## Roughening threshold of a stressed solid in a reactive gas: a five-mode model

**Model.** Solid tungsten exchanges atoms with a uniform gas at 900 K through

$$\mathrm{WF_6 + 3H_2 \rightleftharpoons W + 6HF},\qquad \mu_g=\mu_{\mathrm{WF_6}}+3\mu_{\mathrm{H_2}}-6\mu_{\mathrm{HF}} .$$

Premises:

- The solid is an isotropic, linearly elastic half-space below $y=h(x,t)$, with a traction-free surface and small slopes.
- The initial in-plane stress is $\sigma_{xx}=\sigma$. Changes from this state are in plane strain.
- The surface energy $\gamma$ is constant and isotropic.
- $\mu_g$ equals the chemical potential of the flat stressed surface, so the flat surface is stationary.
- Exchange at the interface limits the rate, with $|\mu_g-\mu_s|\ll k_BT$:

$$\partial_t h=v_0\,\frac{\mu_g-\mu_s}{k_BT},\qquad \mu_s=\mu_0+\Omega\,(w-\gamma h'').$$

Here $\mu_0$ is the chemical potential of the unstressed flat solid, $w$ the elastic energy density at the surface, $\Omega$ the atomic volume and $v_0$ the exchange velocity.

**One mode.** Let $h=a\cos kx$ with $k>0$. To first order in $a$, zero traction requires, at $y=0$,

$$\delta\sigma_{yy}=0,\qquad \delta\sigma_{xy}=\sigma h'.$$

The decaying Airy function $\phi=-a\sigma y\,e^{ky}\cos kx$ satisfies both conditions and $\nabla^4\phi=0$. Hence

$$\delta\sigma_{xx}=\partial_y^2\phi\,\big|_{y=0}=-2ak\sigma\cos kx .$$

Plane-strain changes obey $\delta\sigma_{zz}=\nu\,\delta\sigma_{xx}$, which gives, for any initial $\sigma_{zz}$,

$$\delta w=\frac{1-\nu^2}{E}\,\sigma\,\delta\sigma_{xx}.$$

Inserting $\delta w$ and $-\gamma h''=\gamma k^2a\cos kx$ into the rate law:

$$\dot a=s(k)\,a,\qquad s(k)=\Gamma\,(k_ck-k^2),$$

$$\Gamma=\frac{v_0\Omega\gamma}{k_BT},\qquad k_c=\frac{2(1-\nu^2)\sigma^2}{\gamma E}.$$

**Five modes.** Take a periodic cell of length $4\lambda_c$, where $\lambda_c=2\pi/k_c$, and

$$h=\sum_{n=1}^{5}a_n\cos\frac{nk_cx}{4}.$$

The linearised equations do not couple the modes:

$$a_n(t)=a_n(0)\,e^{s_nt},\qquad s_n=\frac{\Gamma k_c^2}{16}\,n(4-n).$$

**Numbers.** Assumed model parameters: $E=$ 400 GPa, $\nu=$ 0.3, $\gamma=$ 3 J/m², $\sigma=$ 2 GPa, $\Omega=$ 0.016 nm³, $v_0=$ 10 nm/s. The results below belong to this model.

| $n$ | wavelength | in nm | $s_n/s_2$ | behaviour |
|---|---|---|---|---|
| 1 | $4\lambda_c$ | 4140 | $3/4$ | grows |
| 2 | $2\lambda_c$ | 2070 | $1$ | grows fastest |
| 3 | $4\lambda_c/3$ | 1380 | $3/4$ | grows |
| 4 | $\lambda_c$ | 1040 | $0$ | neutral |
| 5 | $4\lambda_c/5$ | 829 | $-5/4$ | decays |

The amplitude of mode 2 grows by a factor $e$ in $1/s_2=$ 2810 s.

**General statement.** For any $k>0$, completing the square gives

$$s(k)=\Gamma\left[\frac{k_c^2}{4}-\left(k-\frac{k_c}{2}\right)^2\right].$$

Growth requires $0<k<k_c$, that is

$$\boxed{\lambda>\lambda_c=\frac{\pi\gamma E}{(1-\nu^2)\sigma^2}},\qquad \boxed{\lambda_{\text{fastest}}=2\lambda_c}.$$

The cell contains both special wavelengths, as modes 4 and 2, so the five-mode model reproduces the threshold and the maximum of the continuous spectrum exactly. Since $\sigma$ enters squared, tension and compression of equal magnitude give the same $\lambda_c$. The kinetic factor $v_0\Omega/(k_BT)$ sets the growth time but cancels from both wavelengths.

The five discrete modes are compared with the continuous spectrum $s(k)$, with rates in units of $s_2$ and wavenumbers in units of $k_c$, so that no material parameter remains to be fixed. All five lie on the parabola: mode 2 at its maximum, modes 1 and 3 at equal heights on either side, mode 4 at the zero crossing and mode 5 on the decaying branch.

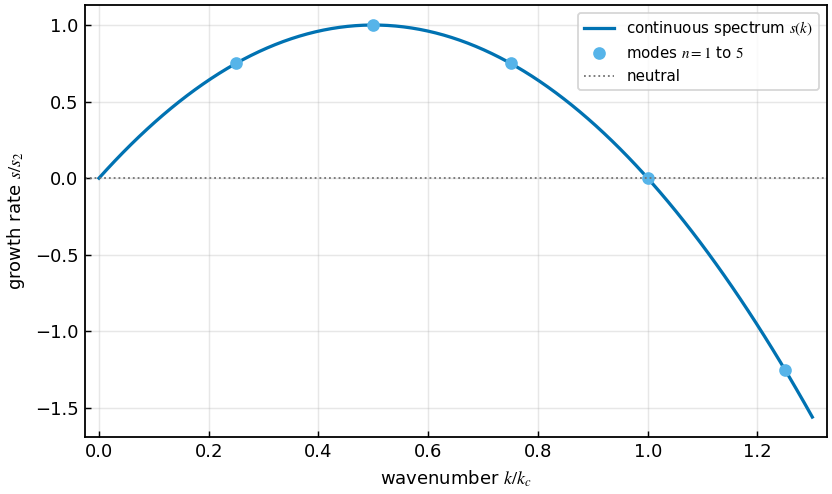

